# Deposition yield with wall uptake and prereaction: a two-layer channel

## Premises and conventions

- A GaN growth channel near atmospheric pressure is treated as a model system. The wall at $y=0$ absorbs the gallium precursor, and the wall at $y=H$ is inert.
- Plug flow: the gas moves along $x$ at uniform speed $U$, so a slice at $x$ has age $t=x/U$.
- The state is steady, the precursor is dilute, and temperature and diffusivity $D$ are uniform. Axial diffusion and thermal diffusion are left out.
- Prereaction removes precursor at the first-order rate $k_g>0$. Its products leave with the gas and do not deposit.
- The yield $Y(t)$ is the fraction of the entering gallium that has reached the absorbing wall by age $t$.

With these premises the concentration $c(y,t)$ obeys

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial y^2}-k_g c,\qquad c(0,t)=0,\qquad \left.\frac{\partial c}{\partial y}\right|_{H}=0 .$$

Conditions: $H=$ 4 cm, length 30 cm, $U=$ 15 cm/s, hence $t=$ 2 s at the outlet. Assumed parameters: $D=$ 3 cm²/s and $k_g=$ 0.2 s⁻¹. All yields below are therefore the model's.

**Claim.** If the inlet profile is the slowest diffusion mode, then

$$Y(t)=\frac{k_w}{k_w+k_g}\left[1-e^{-(k_w+k_g)t}\right],\qquad k_w=\frac{\pi^2D}{4H^2}.$$

A uniform inlet needs a sum over modes. Two layers suffice to show both facts.

## The two-layer model

Place nodes at $y=a$ and $y=2a$, with concentrations $c_1$ and $c_2$. Each node stores the content of a layer of thickness $a$.

- Absorbing wall: $c_0=0$ at $y=0$.
- Inert wall: a mirror node at $y=3a$ has $c_3=c_2$. The mirror plane lies at $y=5a/2$, so $H=5a/2$.
- The strip $0<y<a/2$ carries flux and stores nothing.

The second difference replaces the second derivative. With $\kappa=D/a^2=25D/(4H^2)$,

$$\dot c_1=-\kappa(2c_1-c_2)-k_gc_1,\qquad \dot c_2=-\kappa(c_2-c_1)-k_gc_2 .$$

In matrix form,

$$\dot{\mathbf c}=-(\kappa A+k_g)\,\mathbf c,\qquad A=\begin{pmatrix}2&-1\\-1&1\end{pmatrix}.$$

Add the two equations:

$$\frac{d}{dt}(c_1+c_2)=-\kappa c_1-k_g(c_1+c_2).$$

The first term is the wall uptake, the second the prereaction.

## Modes

The characteristic equation is $\mu^2-3\mu+1=0$. With $\varphi=(1+\sqrt5)/2$, which satisfies $\varphi^2=\varphi+1$, the solutions are:

| mode | eigenvalue of $A$ | vector $(c_1,c_2)$ | wall rate |
|---|---|---|---|
| slow | $\varphi^{-2}$ | $(1,\varphi)$ | $k_1=\kappa/\varphi^2$ |
| fast | $\varphi^{2}$ | $(\varphi,-1)$ | $k_2=\kappa\varphi^2$ |

The columns of $A$ sum to 1 and 0. For an eigenvector with eigenvalue $\mu$ this gives

$$c_1=\mu\,(c_1+c_2).$$

So the wall uptake $\kappa c_1$ of a mode equals its wall rate $\kappa\mu$ times its own content. Each mode acts as one well-mixed reservoir with two competing first-order exits.

## Inlet in the slow mode

Let the inlet have $c_1:c_2=1:\varphi$. The profile keeps its shape, and the surviving fraction is

$$S(t)=e^{-(k_1+k_g)t}.$$

The yield is the accumulated uptake:

$$Y(t)=\int_0^t k_1S(t')\,dt'=\frac{k_1}{k_1+k_g}\left[1-e^{-(k_1+k_g)t}\right].$$

This is the claimed form, obtained without approximation inside the two-layer model. The prereacted fraction has $k_g$ in place of $k_1$ in the numerator of the prefactor. The two fractions and $S$ add to 1.

Define for later use

$$F(k,t)=\frac{k}{k+k_g}\left[1-e^{-(k+k_g)t}\right].$$

For $t>0$ both factors increase with $k$, so $F$ does too.

## Uniform inlet

Now let $c_1=c_2$ at the inlet, each layer holding half of the gallium. Projection on the two orthogonal vectors gives the share of the content in each mode:

$$w_1=\frac12+\frac1{\sqrt5},\qquad w_2=\frac12-\frac1{\sqrt5}.$$

Both are positive and they add to 1. The yield is

$$Y_{\rm u}(t)=w_1F(k_1,t)+w_2F(k_2,t).$$

Since $k_2>k_1$ and $F$ increases with $k$, it follows that $Y_{\rm u}(t)>F(k_1,t)$ for $t>0$. The slow-mode formula is a lower bound for the uniform inlet.

For $t\to\infty$ the sum becomes rational in $g=k_g/\kappa$:

$$Y_{\rm u}(\infty)=\frac{2+g}{2(1+3g+g^2)} .$$

The ratio of fast to slow content along the channel is

$$\frac{w_2}{w_1}\,e^{-(k_2-k_1)t},\qquad k_2-k_1=\sqrt5\,\kappa .$$

It starts at 0.0557 and is 2.95 × 10⁻⁴ at the outlet. As it decays, the ratio of current deposition to current prereaction tends to $k_1/k_g$. The yield accumulated near the inlet still contains the part from the fast mode.

## From two layers to the channel

**Any number of layers.** For $N$ layers the mirror plane gives $H=(N+\tfrac12)a$. The trial vector $c_i=\sin i\theta$ satisfies the wall condition and

$$2c_i-c_{i-1}-c_{i+1}=4\sin^2\!\frac{\theta}{2}\;c_i .$$

The mirror condition $c_{N+1}=c_N$ requires $\cos[(N+\tfrac12)\theta]=0$, so $\theta_j=(2j-1)\pi/(2N+1)$ with $j=1,\dots,N$. The wall rates are

$$k_j^{(N)}=\frac{(2N+1)^2D}{H^2}\,\sin^2\frac{(2j-1)\pi}{2(2N+1)} .$$

For $N=2$, $j=1$ this is $k_1$. For fixed $j$ and $N\to\infty$ it becomes

$$k_j=\frac{(2j-1)^2\pi^2D}{4H^2},$$

whose lowest member is $k_w$. Because $\sin z<z$ for $z>0$, the layered slow rate lies below $k_w$ for every finite $N$.

**Continuous modes.** The mode $\sin q_jy$ with $q_j=(2j-1)\pi/(2H)$ has wall flux $Dq_j$ and content $1/q_j$ per unit wall area. Their ratio is $Dq_j^2=k_j$, the same reservoir rule as before. An inlet proportional to $\sin(\pi y/2H)$ therefore has the yield $F(k_w,t)$, which proves the claim.

**Uniform inlet.** The sine expansion of a constant gives the content shares

$$w_j=\frac{8}{(2j-1)^2\pi^2},\qquad \sum_{j=1}^{\infty}w_j=1,$$

and the yield

$$Y_{\rm u}(t)=\sum_{j=1}^{\infty}w_jF(k_j,t).$$

The shares are positive, so the lower bound $Y_{\rm u}(t)>F(k_w,t)$ holds here too.

**Long channel.** Let $C(y)$ be the time integral of $c$ divided by the inlet concentration. Integrating the transport equation over all $t$ gives

$$DC''-k_gC=-1,\qquad C(0)=0,\qquad C'(H)=0 .$$

With $\Phi=H\sqrt{k_g/D}$ the solution is

$$C(y)=\frac1{k_g}\left[1-\frac{\cosh\big(\Phi(1-y/H)\big)}{\cosh\Phi}\right],$$

and the total yield is

$$Y_{\rm u}(\infty)=\frac{D\,C'(0)}{H}=\frac{\tanh\Phi}{\Phi}.$$

At finite age,

$$Y_{\rm u}(t)=\frac{\tanh\Phi}{\Phi}-\sum_{j=1}^{\infty}w_j\frac{k_j}{k_j+k_g}e^{-(k_j+k_g)t}.$$

## Numbers and comparison

Rates for the stated channel:

- Two layers: $\kappa=$ 1.17 s⁻¹, $k_1=$ 0.448 s⁻¹, $k_2=$ 3.07 s⁻¹.
- Continuum: $k_w=$ 0.463 s⁻¹.
- Ratio: $k_1/k_w=25/(\pi^2\varphi^2)=$ 0.968.
- Prereaction parameter: $\Phi=$ 1.03.

| yield | two layers | continuum |
|---|---|---|
| slow-mode inlet, at the outlet | 0.502 | 0.513 |
| uniform inlet, at the outlet | 0.525 | 0.600 |
| slow-mode inlet, $t\to\infty$ | 0.691 | 0.698 |
| uniform inlet, $t\to\infty$ | 0.704 | 0.750 |
| slow-mode share $w_1$ of uniform inlet | 0.947 | 0.811 |

Reading the table:

- The slow-mode row has the same formula in both columns. Its values differ through the rate, $k_1$ against $k_w$.
- The uniform row differs through the rates and through the shares.
- In each column the uniform inlet has the larger yield, as the bound requires.

For the continuous channel with slow-mode inlet, the gallium at the outlet divides into 0.513 deposited, 0.222 prereacted and 0.266 still in the gas.

How much does the inlet profile change the yield along the channel? The curves show the continuum yield against distance from the inlet for both profiles, continued past the stated outlet, with $H=$ 4 cm, $U=$ 15 cm/s, $D=$ 3 cm²/s and $k_g=$ 0.2 s⁻¹ held fixed. The uniform inlet gains its lead close to the inlet, and part of that lead remains far downstream, where both curves level off.

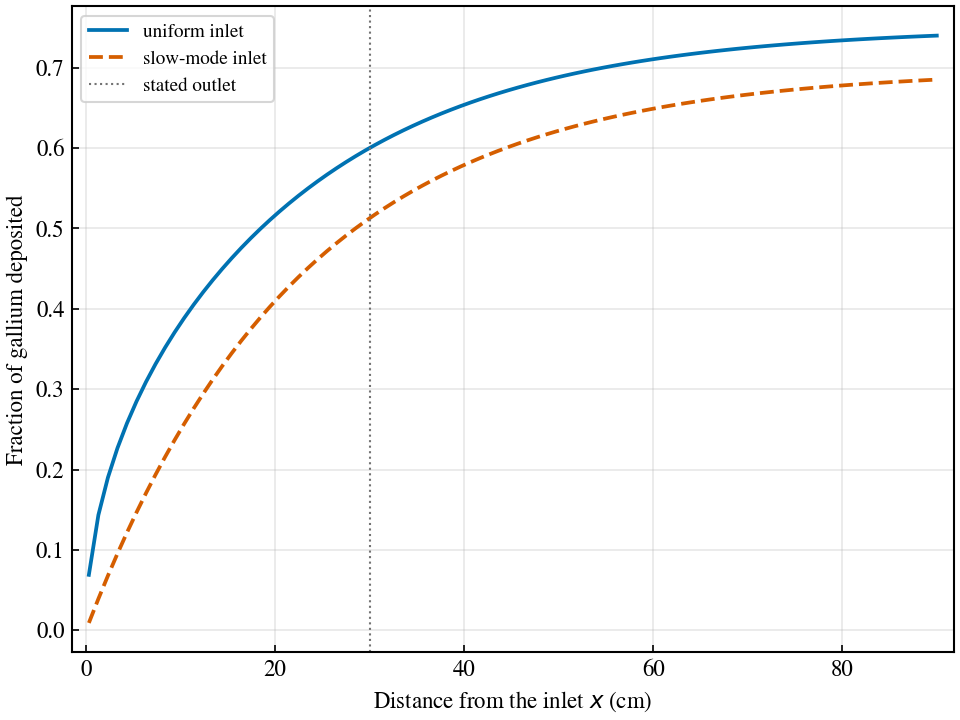

## Exercises

**1. One layer.** Repeat the construction with a single node at $y=a$.

*Answer.* The mirror node gives $c_2=c_1$ and $H=3a/2$. Then $\dot c_1=-(\kappa'+k_g)c_1$ with $\kappa'=D/a^2=9D/(4H^2)$, and $Y(t)=F(\kappa',t)$. There is one mode, so every inlet is the slow mode. The rate is $9/\pi^2=$ 0.912 of $k_w$.

**2. Height for equal exits.** At which height does the continuous channel with slow-mode inlet deposit half of its gallium as $t\to\infty$?

*Answer.* Set $k_w=k_g$:

$$H_{1/2}=\frac{\pi}{2}\sqrt{\frac{D}{k_g}} .$$

With the assumed $D$ and $k_g$ this is 6.08 cm.

**3. Doubling the height.** Keep $D$, $k_g$ and the age $t$, and double $H$. What happens to the outlet yield for the slow-mode inlet?

*Answer.* The wall rate falls to $k_w/4$, while $k_g$ stays. The yield becomes $F(k_w/4,t)=$ 0.172, against 0.513 before.